# Kisliuk sticking law and its uptake curve

## The model and the claim

**Lecturer:** Take N₂ gas striking a W(100) contact face, treated as a model. The face has $N$ identical sites per unit area, and a fraction $\theta$ of them is filled. A flux $J$ of molecules arrives per unit area and time. The sticking probability $s$ is the fraction of arriving molecules that end up bound to a site. Its value on the empty face is $s_0$. The claim has two parts:

$$s=\frac{s_0(1-\theta)}{1-\theta+K\theta},\qquad \frac{s_0Jt}{N}=(1-K)\theta-K\ln(1-\theta).$$

The second part holds for constant $J$, a face that is empty at $t=0$, and no desorption of bound molecules.

**Student:** N₂ has two atoms. Does one site take one atom or both?

**Lecturer:** Both. In this model a site is a place that takes in one whole molecule, whatever form the molecule has after binding. So $N$ counts molecules at full coverage, and each binding event raises $N\theta$ by one.

**Student:** If a site is either empty or filled, why isn't $s$ simply $s_0(1-\theta)$? A molecule that lands on a filled site has nowhere to bind.

**Lecturer:** It has nowhere to bind at that spot. The model lets it stay as a weakly held precursor and hop. An arriving molecule is trapped in the precursor state with probability $\alpha$, the same over empty and filled sites. Otherwise it returns to the gas at once. A trapped molecule then meets one of these fates at each site it visits:

| Site below | binds | desorbs | hops on |
|---|---|---|---|
| empty | $p_a$ | $p_d$ | $1-p_a-p_d$ |
| filled | 0 | $p_f$ | $1-p_f$ |

I take $p_a>0$ and $\theta<1$, so that binding is possible.

**Student:** And $K$?

**Lecturer:** It compares the two kinds of site:

$$K=\frac{p_f}{p_a+p_d}.$$

The numerator is the chance that a visit to a filled site ends the precursor's life. The denominator is the same chance for an empty site. We'll see this ratio emerge from the algebra.

## First derivation: follow one molecule

**Lecturer:** Hold $\theta$ fixed while one molecule wanders. Let each visited site, the first one included, be empty with probability $1-\theta$, independently of the sites visited before. Averaged over the kind of site, one visit ends in binding with probability

$$A=p_a(1-\theta)$$

and in desorption with probability

$$D=p_d(1-\theta)+p_f\theta.$$

The molecule hops on with probability $r=1-A-D$.

**Student:** I don't accept $r^n$ for $n$ hops yet. The chance of hopping on depends on what lies below. Can you multiply averages?

**Lecturer:** Write the sum over both kinds of site for two successive visits. The probability of a given pair of kinds is the product of the two separate probabilities, by the independence premise. The hop probability at each visit depends on the kind of that site alone. The double sum therefore factors into two equal sums, each equal to $r$. The same factoring works for $n$ visits and gives $r^n$.

**Student:** Then binding at the first visit has probability $A$, at the second $rA$, at the third $r^2A$.

**Lecturer:** Yes, for a trapped molecule. These events exclude one another, so their probabilities add. Since $A>0$, we have $r<1$ and the geometric series converges:

$$s=\alpha A\sum_{n=0}^{\infty}r^n=\frac{\alpha A}{1-r}=\frac{\alpha A}{A+D}.$$

Insert $A$ and $D$:

$$s=\frac{\alpha p_a(1-\theta)}{(p_a+p_d)(1-\theta)+p_f\theta}.$$

At $\theta=0$ this becomes

$$s_0=\frac{\alpha p_a}{p_a+p_d}.$$

Now divide numerator and denominator of $s$ by $p_a+p_d$. The numerator becomes $s_0(1-\theta)$, and the denominator becomes $1-\theta+K\theta$. That is the sticking law.

**Student:** That gives a probability at fixed coverage. The uptake curve has a changing coverage.

**Lecturer:** So we let the coverage change from one molecule to the next. The number of molecules bound per unit area and time is $sJ$, and nothing bound leaves. Hence

$$N\frac{d\theta}{dt}=sJ=\frac{s_0J(1-\theta)}{1-\theta+K\theta}.$$

Separate the variables:

$$\frac{s_0J}{N}\,dt=\frac{1-\theta+K\theta}{1-\theta}\,d\theta.$$

**Student:** The numerator can be written $(1-K)(1-\theta)+K$. Expanding it gives $1-\theta+K\theta$ back.

**Lecturer:** Good, and then the fraction splits into $(1-K)+K/(1-\theta)$. Integrate from the empty face at time zero to coverage $\theta$ at time $t$, with $\theta'$ as the integration variable:

$$\frac{s_0Jt}{N}=\int_0^\theta\left[(1-K)+\frac{K}{1-\theta'}\right]d\theta'=(1-K)\theta-K\ln(1-\theta).$$

The minus sign comes from the antiderivative of $1/(1-\theta')$, which is $-\ln(1-\theta')$. As $\ln(1-\theta)$ is negative for $0<\theta<1$, the last term adds time.

## Second derivation: keep the books for the whole face

**Student:** I'd like a route without the series. Otherwise a slip in the counting of hops would pass unnoticed.

**Lecturer:** Then forget single molecules and count populations. Let $n_e$ and $n_f$ be the numbers of precursors per unit area over empty and filled sites. Use rates per unit time instead of probabilities per visit:

- over an empty site: binding $k_a$, desorption $k_d$, hopping $k_h$, with sum $R_e=k_a+k_d+k_h$;
- over a filled site: desorption $k_d'$, hopping $k_h'$, with sum $R_f=k_d'+k_h'$.

This time we'll get the uptake curve first and the sticking law from it.

**Student:** Where do precursors come from in this picture?

**Lecturer:** From trapping and from hops. Together they deliver

$$\Phi=\alpha J+k_hn_e+k_h'n_f$$

arrivals per unit area and time. The premise is that a share $1-\theta$ of $\Phi$ arrives over empty sites and a share $\theta$ over filled ones. In the steady state, arrivals and departures balance in each population:

$$R_en_e=(1-\theta)\Phi,\qquad R_fn_f=\theta\Phi.$$

Divide the second balance by the first:

$$\frac{n_f}{n_e}=\frac{R_e}{R_f}\,\frac{\theta}{1-\theta}.$$

**Student:** You never solved for $\Phi$.

**Lecturer:** There's no need, because it cancels. Next, add the two balances. The left side is $R_en_e+R_fn_f$ and the right side is $\Phi$. The hopping terms occur on both sides and drop out:

$$\alpha J=(k_a+k_d)n_e+k_d'n_f.$$

Each trapped molecule is thus booked under binding, desorption over an empty site, or desorption over a filled site. Binding fills the face:

$$N\frac{d\theta}{dt}=k_an_e.$$

Divide the booking equation by this one:

$$\frac{\alpha J}{N}\frac{dt}{d\theta}=1+\frac{k_d}{k_a}+\frac{k_d'}{k_a}\,\frac{R_e}{R_f}\,\frac{\theta}{1-\theta}.$$

**Student:** So the time can be integrated directly over coverage, with no sticking probability in sight.

**Lecturer:** Exactly. We need one integral. From $\theta'/(1-\theta')=1/(1-\theta')-1$ follows

$$\int_0^\theta\frac{\theta'}{1-\theta'}\,d\theta'=-\ln(1-\theta)-\theta.$$

At constant $J$ the books up to time $t$ therefore read

$$\frac{\alpha Jt}{N}=\theta+\frac{k_d}{k_a}\theta+\frac{k_d'R_e}{k_aR_f}\bigl[-\ln(1-\theta)-\theta\bigr].$$

The three terms are the molecules bound, lost over empty sites, and lost over filled sites, each divided by $N$. Multiply by $k_a/(k_a+k_d)$ and define

$$s_0=\frac{\alpha k_a}{k_a+k_d},\qquad K=\frac{k_d'R_e}{(k_a+k_d)R_f}.$$

The result is

$$\frac{s_0Jt}{N}=\theta+K\bigl[-\ln(1-\theta)-\theta\bigr]=(1-K)\theta-K\ln(1-\theta).$$

**Student:** It has the same shape, but this $K$ is built from rates. Is it the same $K$?

**Lecturer:** Convert rates into probabilities per visit. A process with a constant rate wins against its competitors with probability equal to its rate divided by the sum of rates. So $p_a=k_a/R_e$, $p_d=k_d/R_e$ and $p_f=k_d'/R_f$. Then

$$\frac{p_f}{p_a+p_d}=\frac{k_d'/R_f}{(k_a+k_d)/R_e}=\frac{k_d'R_e}{(k_a+k_d)R_f},$$

which is the $K$ of the books. In $s_0$ the factor $R_e$ cancels, so that agrees too.

**Student:** And the sticking law?

**Lecturer:** Differentiate the uptake curve with respect to $\theta$:

$$\frac{s_0J}{N}\frac{dt}{d\theta}=1-K+\frac{K}{1-\theta}=\frac{1-\theta+K\theta}{1-\theta}.$$

By its definition, $s$ is the binding rate divided by the flux, $s=(N/J)\,d\theta/dt$. The left side is therefore $s_0/s$. Inverting gives

$$s=\frac{s_0(1-\theta)}{1-\theta+K\theta}.$$

## What the parameter K does

**Student:** Let me test the ends. For $K=0$ the curve says $\theta=s_0Jt/N$, a straight line. How can a half-filled face take up molecules as fast as an empty one?

**Lecturer:** $K=0$ means $p_f=0$: no precursor is lost over filled sites. Each one hops until it reaches an empty site, and there its chances are those on the empty face. So $s=s_0$ for every $\theta<1$, and the line runs up to full coverage at $t=N/(s_0J)$.

**Student:** For $K=1$ I get $s=s_0(1-\theta)$ and $\theta=1-e^{-s_0Jt/N}$. That's Langmuir uptake. Does it prove that there is no hopping?

**Lecturer:** No. Without hopping, $p_a+p_d=1$ and $p_f=1$, so $K=1$. But any hopping precursor with $p_f=p_a+p_d<1$ has $K=1$ as well. The curve can't tell these cases apart.

**Student:** What about values in between, or above 1?

**Lecturer:** Differentiate the law twice:

$$\frac{1}{s_0}\frac{ds}{d\theta}=-\frac{K}{[1-(1-K)\theta]^2},\qquad \frac{1}{s_0}\frac{d^2s}{d\theta^2}=-\frac{2K(1-K)}{[1-(1-K)\theta]^3}.$$

The bracket is positive for $0\le\theta<1$. For $0<K<1$ the second derivative is negative, so $s$ starts with the slope $-Ks_0$ and falls ever more steeply. For $K>1$ the second derivative is positive: $s$ drops steeply at first and then levels off. That case needs $p_f>p_a+p_d$, a precursor whose life ends more readily over a filled site than over an empty one.

The two curves for $K<1$ bend downwards and steepen towards full coverage, the one for $K=1$ is a straight line, and the one for $K=5$ drops steeply at first and then levels off. Each shows the sticking law as $s/s_0$ against $\theta$, with $K$ held fixed along the curve.

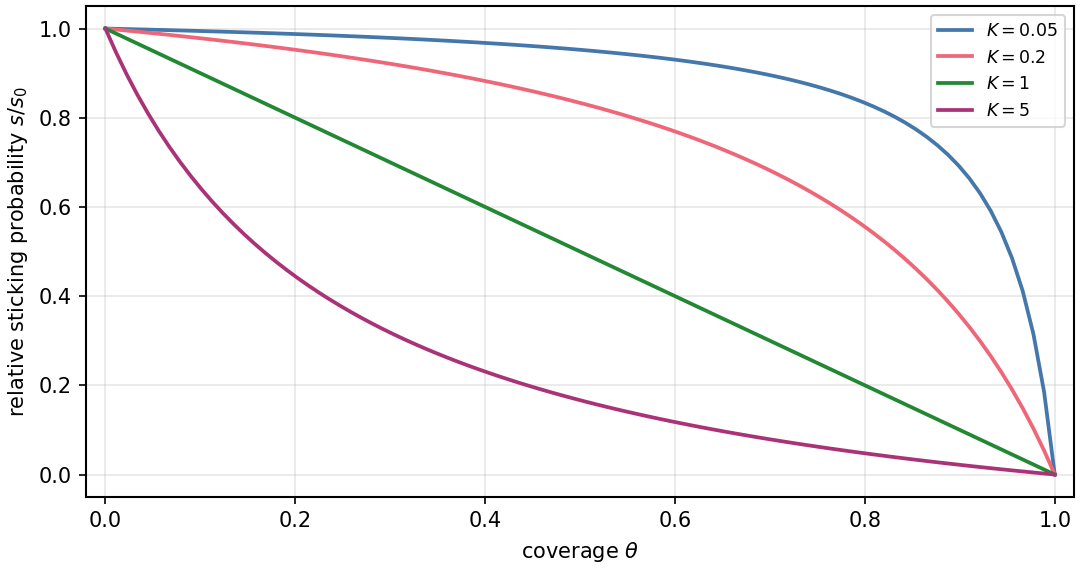

**Student:** Suppose I have an uptake curve. How do I get $K$ out of it?

**Lecturer:** With $N$ and $J$ known, the initial slope $d\theta/dt=s_0J/N$ gives $s_0$. Write $\tau=s_0Jt/N$ and solve the uptake curve for $K$ at any later point:

$$K=\frac{\tau-\theta}{-\ln(1-\theta)-\theta}.$$

**Student:** And then $p_a$, $p_d$ and $p_f$ follow?

**Lecturer:** They don't. Multiply all three by the same positive factor below 1. Both $s_0$ and $K$ stay as they were, and so does the whole curve.

## A worked exposure

**Student:** Put numbers in.

**Lecturer:** The gas is at 300 K and 10⁻⁶ Pa, and the molecular mass is 28 amu. For an ideal gas in equilibrium the flux onto the face is

$$J=\frac{p}{\sqrt{2\pi mk_BT}},$$

with pressure $p$ and molecular mass $m$. This gives 2.87 × 10¹² cm⁻² s⁻¹. For the face I assume $N=$ 5 × 10¹⁴ cm⁻², $\alpha=$ 0.8, $p_a=$ 0.3, $p_d=$ 0.1 and $p_f=$ 0.08. The results belong to this model and aren't measured properties of tungsten.

**Student:** Then $s_0$ is 0.600 and $K$ is 0.200. The time scale $N/(s_0J)$ is 290 s.

**Lecturer:** Now use the law and the curve. The last two columns keep $s_0$ and change $K$.

| $\theta$ | $s$ | $t$ in s, this model | $t$ in s, $K=0$ | $t$ in s, $K=1$ |
|---|---|---|---|---|
| 0.3 | 0.553 | 90.2 | 87.0 | 103 |
| 0.6 | 0.462 | 192 | 174 | 266 |
| 0.9 | 0.214 | 342 | 261 | 667 |

**Student:** The model's times lie between the other two in each row. Must they?

**Lecturer:** Yes, for $0<K<1$. The uptake time is $N/(s_0J)$ times $\theta+K[-\ln(1-\theta)-\theta]$. The square bracket is the integral of $\theta'/(1-\theta')$, which is positive, so the time rises linearly with $K$.

**Student:** Where did the trapped molecules go by the time $\theta$ reached 0.9?

**Lecturer:** Read the three terms of the books. Per site, 0.9 molecules are bound, 0.300 were lost over empty sites, and 0.374 were lost over filled sites. Their sum is 1.57, which equals $\alpha Jt/N$.

**Student:** The curve gives time for a chosen coverage. I'd want the coverage after 200 s.

**Lecturer:** Let $u=1-\theta$ and $b=(1-K)/K$, with $K>0$ and $K\ne1$. The uptake curve becomes $\tau=(1-K)(1-u)-K\ln u$. Divide by $K$ and rearrange:

$$bu+\ln u=b-\frac{\tau}{K}.$$

Take the exponential and multiply by $b$:

$$bu\,e^{bu}=b\,e^{\,b-\tau/K}.$$

The Lambert function $W$ is defined by $W(x)e^{W(x)}=x$, so

$$\theta=1-\frac1b\,W\!\left(b\,e^{\,b-\tau/K}\right).$$

**Student:** Which branch?

**Lecturer:** The principal one, which has $W\ge-1$. Since $b=1/K-1>-1$ and $0<u\le1$, the product $bu$ lies above $-1$. Here $\tau$ is 0.690, and the coverage after 200 s is 0.620.

## What each route assumes

**Student:** You called these two derivations. Don't they lean on the same premises?

**Lecturer:** On several. Both use:

- identical sites, each taking one molecule;
- the same trapping probability $\alpha$ over empty and filled sites;
- binding, desorption and hopping parameters that don't depend on $\theta$;
- no desorption of bound molecules, and an empty face at the start;
- constant flux for the uptake curve.

**Student:** And what does the first route add?

**Lecturer:** Three premises about a single walk:

- the kind of each visited site is drawn afresh, with probability $1-\theta$ for empty, independently of earlier visits;
- $\theta$ stays fixed during the walk;
- the duration of the walk is neglected, so a molecule counts as bound at the moment it arrives.

It needs no rates and no law for the waiting time at a site. Probabilities per visit suffice.

**Student:** And the second?

**Lecturer:** Its premises concern populations:

- the total arrivals $\Phi$ divide between empty and filled sites as $1-\theta$ to $\theta$;
- each process has a constant rate per precursor;
- both precursor populations are in a steady state, so the terms $dn_e/dt$ and $dn_f/dt$ are dropped;
- a precursor doesn't change population because another molecule fills the site below it.

It makes no statement about the sequence of sites that one molecule visits. The division of the total arrivals is enough.

**Student:** Then let me attack the shared ground. Suppose trapping over filled sites had a different probability, $\alpha_f$.

**Lecturer:** Follow the first route again. After trapping, the first visit is no longer to an average site. A molecule trapped over an empty site binds at once with probability $p_a$, or hops on with probability $1-p_a-p_d$. One trapped over a filled site hops on with probability $1-p_f$. After the first hop, either one binds with probability $B=A/(A+D)$. So

$$s=\alpha(1-\theta)\bigl[p_a+(1-p_a-p_d)B\bigr]+\alpha_f\,\theta\,(1-p_f)B.$$

For $\alpha_f=\alpha$ the terms combine to $\alpha(A+rB)$. Since $B=A/(1-r)$, we have $A+rB=B$, and the law returns as $s=\alpha B$. For $\alpha_f\ne\alpha$ there is an extra term $(\alpha_f-\alpha)\theta(1-p_f)B$, which vanishes for all $\theta$ if $p_f=1$. With $p_f<1$ it changes $s$ at every coverage between 0 and 1. This is where equal trapping enters the result.